# Office hours: how hot must the exhaust of a boron nitride reactor be?

**Student.** My reactor grows boron nitride from boron trichloride and ammonia. The exhaust carries ammonia and hydrogen chloride, which can combine to solid ammonium chloride. I want a wall temperature above which that solid cannot form. Can thermodynamics alone give it?

**Lecturer.** Yes, once the premises are fixed. Write the dissociation as

$$\mathrm{NH_4Cl(s)} \rightleftharpoons \mathrm{NH_3(g)} + \mathrm{HCl(g)},$$

and let $\Delta H$ and $\Delta S$ be its standard molar enthalpy and entropy, for the direction from left to right. The result will be

$$T \ge T_{\min} = \frac{\Delta H}{\Delta S - R\ln\!\left(p_a p_h/P_0^2\right)}, \tag{1}$$

with $p_a$ the partial pressure of ammonia, $p_h$ that of hydrogen chloride, and $P_0$ the standard pressure to which $\Delta S$ refers. The premises are these.

1. The gas is an ideal mixture, in which ammonia and hydrogen chloride are separate molecules.
2. The solid is pure, bulk ammonium chloride. Its chemical potential does not depend on pressure, and surface energies are left out. It is the one condensate considered in the exhaust.
3. $\Delta H$ and $\Delta S$ are positive and independent of temperature.
4. The film reaction is $\mathrm{BCl_3 + NH_3 \to BN(s) + 3\,HCl}$, with no other product of boron or chlorine. The diluent is nitrogen and does not react.
5. The local total pressure $P$ is fixed by the pumping and is below $2P_0$. Mole fractions are uniform over the cross-section of the pipe, and gas touching a wall has the temperature of that wall.

## The criterion

**Student.** Why should a property of equilibrium tell me anything about gas that is rushing through a pipe?

**Lecturer.** Because it tells you which changes are forbidden. Follow a small parcel of gas at the wall, at temperature $T$ and pressure $P$. A spontaneous change at fixed $T$ and $P$ cannot raise the Gibbs energy $G$ of the parcel and its deposit. So if every possible amount of solid raises $G$, no solid forms, however long the gas stays.

Let $\zeta$ be the amount of solid formed. Each mole of solid consumes one mole of each gas, and $dG=\sum_i\mu_i\,dn_i$ at fixed $T$ and $P$. Hence

$$\frac{dG}{d\zeta} = \mu_s-\mu_a-\mu_h = -\Delta_r G, \qquad \Delta_r G \equiv \mu_a+\mu_h-\mu_s. \tag{2}$$

The quantity $\Delta_rG$ is the reaction Gibbs energy of dissociation. When it is negative, forming solid costs Gibbs energy.

**Student.** And the chemical potentials?

**Lecturer.** For an ideal gas at fixed temperature, $d\mu = (RT/p)\,dp$. Integration from $P_0$ to $p$ gives

$$\mu = \mu^\circ(T) + RT\ln\frac{p}{P_0}.$$

In an ideal mixture this holds for each component with its own partial pressure. For the solid, premise 2 gives $\mu_s=\mu_s^\circ(T)$. Insert the three potentials into the definition in (2):

$$\Delta_r G = \Delta G^\circ(T) + RT\ln Q, \qquad Q=\frac{p_a p_h}{P_0^2}. \tag{3}$$

By definition $\Delta G^\circ=\Delta H-T\Delta S$, and premise 3 makes both coefficients constants. Therefore

$$\Delta_r G = \Delta H - T\left(\Delta S-R\ln Q\right). \tag{4}$$

**Student.** Now you want to divide by the bracket. What if it is negative? The inequality would turn round.

**Lecturer.** Then we must show that it is positive. Let $y_a$ and $y_h$ be the mole fractions of the two gases. The arithmetic mean is at least the geometric mean, so

$$y_a y_h \le \left(\frac{y_a+y_h}{2}\right)^2 \le \frac14, \qquad Q = \frac{P^2}{P_0^2}\,y_a y_h \le \frac{P^2}{4P_0^2} < 1 .$$

The last step uses $P<2P_0$. With $Q<1$ the logarithm is negative, and the bracket exceeds $\Delta S>0$. The condition $\Delta_rG\le 0$ is then equivalent to

$$T \ge \frac{\Delta H}{\Delta S-R\ln Q},$$

which is (1).

**Student.** Let me test the sign. Suppose I had written a plus before $R\ln Q$.

**Lecturer.** Dilute the gas in your mind. $Q$ falls and $\ln Q$ becomes more negative. With the minus sign the denominator grows and $T_{\min}$ falls, so a diluted exhaust may run cooler. A plus sign would make dilution promote the deposit. The derivative settles it:

$$\frac{dT_{\min}}{d\ln Q} = \frac{R\,\Delta H}{(\Delta S-R\ln Q)^2} = \frac{R\,T_{\min}^2}{\Delta H} > 0. \tag{5}$$

A larger product of the two partial pressures raises the threshold.

## From the first crystal to any amount

**Student.** You have a gap. Equation (2) is a slope at the start, when $\zeta=0$. You promised that every amount of solid raises $G$. Perhaps the first bit costs energy and a larger deposit pays it back.

**Lecturer.** A fair objection, and it can be closed. Let the parcel hold $n_a$ moles of ammonia, $n_h$ of hydrogen chloride and $n_o>0$ of all other gases at some stage of the deposition. Forming $d\zeta$ more solid reduces $n_a$ and $n_h$ by $d\zeta$ each, and the total $n=n_a+n_h+n_o$ by $2\,d\zeta$. At fixed $P$ the quotient $Q$ is proportional to $n_a n_h/n^2$, so

$$\frac{d\ln Q}{d\zeta} = -\frac1{n_a}-\frac1{n_h}+\frac4n .$$

Put the terms over common denominators:

$$\frac{d\ln Q}{d\zeta} = -\frac{(n_a-n_h)^2}{n_a n_h (n_a+n_h)}-\frac{4n_o}{(n_a+n_h)\,n} < 0. \tag{6}$$

Thus $Q$ falls as solid forms, and by (3) $\Delta_rG$ falls with it. If $\Delta_rG\le0$ at the start, it is negative at every later stage. The total change is

$$G(\zeta)-G(0) = -\int_0^{\zeta}\Delta_r G(\zeta')\,d\zeta' > 0$$

for any $\zeta>0$. No later stage pays back the cost.

**Student.** That even covers the equality sign in (1).

**Lecturer.** It does. At $T=T_{\min}$ the slope is zero at $\zeta=0$, but it becomes positive as soon as some solid exists. Below $T_{\min}$ the initial slope is negative, so a small amount of solid lowers $G$ and deposition is allowed. How fast it then proceeds is a question of kinetics, which (1) does not answer.

## Three objections about pressure

**Student.** When gas cools in a closed bottle, its pressure drops. Shouldn't $p_a$ and $p_h$ fall as the exhaust cools, so that $Q$ depends on $T$?

**Lecturer.** In a closed bottle the volume is fixed. In the exhaust the total pressure is fixed by premise 5. As the gas cools it contracts and becomes denser, while each partial pressure remains $p_i=y_iP$. Before any deposit forms, cooling alone changes no mole fraction. So $Q$ is the same on both sides of the inequality, and (1) is an explicit formula that needs no iteration.

**Student.** Next, the standard pressure. If my table of entropies refers to another $P_0$, do I get another safe temperature?

**Lecturer.** Not if you change both entries. Let the new standard pressure be $P_0'=\lambda P_0$. The molar entropy of each ideal gas changes by $-R\ln\lambda$, and two moles of gas appear in the dissociation, so $\Delta S'=\Delta S-2R\ln\lambda$. The logarithmic term changes by the opposite amount:

$$-R\ln\frac{p_a p_h}{\lambda^2P_0^2} = -R\ln\frac{p_a p_h}{P_0^2}+2R\ln\lambda .$$

The denominator in (1) is unchanged. Since an ideal-gas enthalpy does not depend on pressure, $\Delta H$ is unchanged too. What you may not do is insert pressures in one unit and leave $P_0$ in another.

**Student.** Third objection. Why not look up the sublimation pressure of the salt and compare it with $p_a+p_h$?

**Lecturer.** Let us see what that comparison would do. Put pure solid into an evacuated vessel at temperature $T$. It releases equal amounts of the two gases, so at equilibrium each has partial pressure $P_{\rm sub}/2$. Setting $\Delta_rG=0$ in (3) gives the equilibrium value of $Q$:

$$K(T)=e^{-\Delta G^\circ/RT}=\frac{P_{\rm sub}^2}{4P_0^2}.$$

The criterion $\Delta_rG\le0$ is $Q\le K$, or

$$p_a p_h \le \frac{P_{\rm sub}^2}{4}.$$

Since $p_a p_h\le(p_a+p_h)^2/4$, your rule $p_a+p_h\le P_{\rm sub}$ is sufficient. It is not necessary. Take $p_a=2P_{\rm sub}$ and $p_h=P_{\rm sub}/10$. The sum exceeds $P_{\rm sub}$, yet the product is $P_{\rm sub}^2/5$, below the limit. With one gas in large excess, your rule can demand a hotter pipe than the thermodynamics does.

## Partial pressures from the conversion

**Student.** I set flows, not partial pressures. How do I get $p_a$ and $p_h$?

**Lecturer.** From a balance per mole of boron trichloride fed. Let $r$ moles of ammonia and $d$ moles of nitrogen enter with it, and let $x$ be the fraction of boron trichloride converted to film and hydrogen chloride. Premise 4 gives the following amounts in the exhaust.

| Gas | Fed | In the exhaust |
|---|---|---|
| $\mathrm{BCl_3}$ | $1$ | $1-x$ |
| $\mathrm{NH_3}$ | $r$ | $r-x$ |
| $\mathrm{HCl}$ | $0$ | $3x$ |
| $\mathrm{N_2}$ | $d$ | $d$ |
| Total | $s=1+r+d$ | $s+x$ |

The total grows by $x$, because two moles of gas are replaced by three while the nitride leaves as a solid. Hence

$$p_a=P\,\frac{r-x}{s+x},\qquad p_h=P\,\frac{3x}{s+x},\qquad Q=\frac{3P^2}{P_0^2}\,\frac{x(r-x)}{(s+x)^2}. \tag{7}$$

Here $0<x\le1$ and $x<r$, so that both gases are present.

**Student.** My conversion drifts from run to run. I could take full conversion as the worst case, since that gives the most hydrogen chloride.

**Lecturer.** It also leaves the least ammonia, and $Q$ contains the product. With $r=1$, full conversion leaves no ammonia at all, and no ammonium chloride can form. We have to find the maximum. Define $g(x)=x(r-x)/(s+x)^2$ and differentiate:

$$g'(x)=\frac{(r-2x)(s+x)-2x(r-x)}{(s+x)^3}=\frac{rs-(r+2s)x}{(s+x)^3}.$$

The denominator is positive, so $g$ rises up to

$$x^*=\frac{rs}{r+2s} \tag{8}$$

and falls beyond it. Since $r+2s>2s$, we have $x^*<r/2$, so the ammonia is not used up at this point. The worst conversion is therefore

$$x_w=\min(1,\,x^*). \tag{9}$$

**Student.** So my guess is right in some cases?

**Lecturer.** It is right when $x^*\ge1$. Because $x^*<r/2$, that requires $r>2$, an ammonia feed more than twice the trichloride feed. When $x^*<1$, insert (8) into $g$. The pieces are

$$r-x^*=\frac{r(r+s)}{r+2s},\qquad s+x^*=\frac{2s(r+s)}{r+2s},$$

and they give

$$g(x^*)=\frac{r^2}{4s(r+s)},\qquad Q_{\max}=\frac{3P^2}{P_0^2}\,\frac{r^2}{4s(r+s)} .$$

By (5), the conversion with the largest $Q$ has the highest $T_{\min}$. A wall that satisfies (1) at $x_w$ satisfies it at every conversion.

**Student.** Suppose the trichloride goes on reacting with ammonia in the hot part of the exhaust. Then the conversion at the reactor outlet is not the one further down.

**Lecturer.** If it reacts according to premise 4, the process merely moves $x$ to a larger value, still at most 1. The bound at $x_w$ already covers that value. The threshold for a measured $x$ below $x_w$ does not give this protection, since $Q$ still rises between $x$ and $x_w$.

## Where in the line?

**Student.** The pipe has hot stretches and cold flanges, and its pressure is not the same everywhere. Which $T$ and which $P$ belong in the formula?

**Lecturer.** Strictly, the local pair at every point. A single sufficient test follows from monotonicity. At fixed mole fractions $Q$ is proportional to $P^2$, so by (5) $T_{\min}$ increases with $P$. Let $T_c$ be the lowest wall temperature and $P_{\rm hi}$ the highest pressure in the section. If $T_c\ge T_{\min}(P_{\rm hi})$, then at any point

$$T\ge T_c\ge T_{\min}(P_{\rm hi})\ge T_{\min}(P).$$

The average temperature of the pipe does not enter.

**Student.** And behind the pump, where the pressure is higher?

**Lecturer.** Take the reciprocal of (1) at two pressures and subtract. For the same mole fractions,

$$\frac1{T_{\min}(P_2)}=\frac1{T_{\min}(P_1)}-\frac{2R}{\Delta H}\ln\frac{P_2}{P_1}. \tag{10}$$

Compression raises the threshold. If nitrogen is added at the pump, $d$ is larger there, and you return to (7) with the new value.

**Student.** Suppose one flange is colder than $T_{\min}$. Can I say by how much the gas is supersaturated there?

**Lecturer.** Yes. From (1), $\Delta S-R\ln Q=\Delta H/T_{\min}$. Insert this into (4) to get $\Delta_rG=\Delta H(1-T/T_{\min})$. Equation (3) also says $\Delta_rG=RT\ln(Q/K)$. Equate the two:

$$\frac{Q}{K(T)}=\exp\!\left[\frac{\Delta H}{R}\left(\frac1T-\frac1{T_{\min}}\right)\right]. \tag{11}$$

The ratio is 1 at the threshold and above 1 on any colder wall.

## A boron nitride exhaust at 10 Torr

**Student.** Then let us put in numbers. The exhaust is at 10 Torr. Per mole of boron trichloride I feed 5 moles of ammonia and 6 moles of nitrogen. The last run had a conversion of 0.6, and the coldest flange is at 440 K.

**Lecturer.** For the salt we take a model with assumed values $\Delta H=$ 175000 J/mol and $\Delta S=$ 280 J/(mol K), referred to $P_0=$ 100000 Pa. The temperatures below belong to this model.

First, the last run. The feed total is $s=$ 12, and (7) gives $p_a=$ 3.49 Torr and $p_h=$ 1.43 Torr. In the same units as $P_0$ these yield $Q=$ 8.87 × 10⁻⁶, and (1) gives

$$T_{\min}=464.5\ \mathrm{K}.$$

**Student.** And the bound for any conversion?

**Lecturer.** Equation (8) gives $x^*=$ 2.07. This is above 1, so by (9) full conversion is the worst case for your feed. The intermediate and final values are these.

| Quantity | Last run | Worst conversion |
|---|---|---|
| $x$ | 0.6 | 1 |
| $p_a$ (Torr) | 3.49 | 3.08 |
| $p_h$ (Torr) | 1.43 | 2.31 |
| $Q$ | 8.87 × 10⁻⁶ | 1.26 × 10⁻⁵ |
| $\Delta S-R\ln Q$ (J/(mol K)) | 376.7 | 373.8 |
| $T_{\min}$ (K) | 464.5 | 468.2 |

**Student.** So I design for the right-hand column, and my flange fails.

**Lecturer.** It fails in both columns. At full conversion (11) gives $Q/K=$ 17.8 on the flange, so the model allows ammonium chloride to deposit there. To exclude it at every conversion, the flange must be raised by at least 28.2 K, to the threshold of 468.2 K, or 195.0 °C. Every other surface of the section at 10 Torr must be at least as hot.

The threshold $T_{\min}$ is plotted here against the conversion $x$ for three ammonia feeds $r$, with the pressure held at 10 Torr, the nitrogen feed at $d=$ 6, and the same model values of $\Delta H$ and $\Delta S$. For your feed it rises all the way to full conversion, whereas for the two smaller feeds it passes through a maximum before that and then falls. The horizontal line marks your flange, which is colder than the highest threshold on each curve.

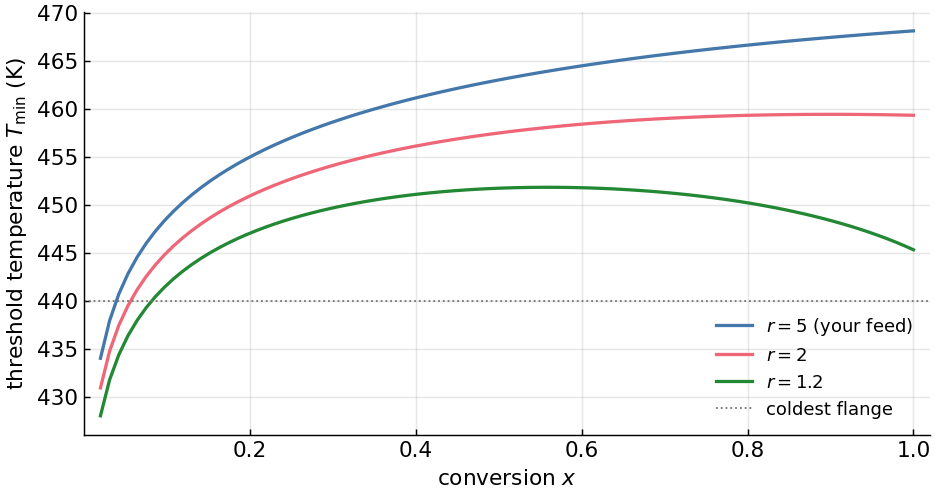

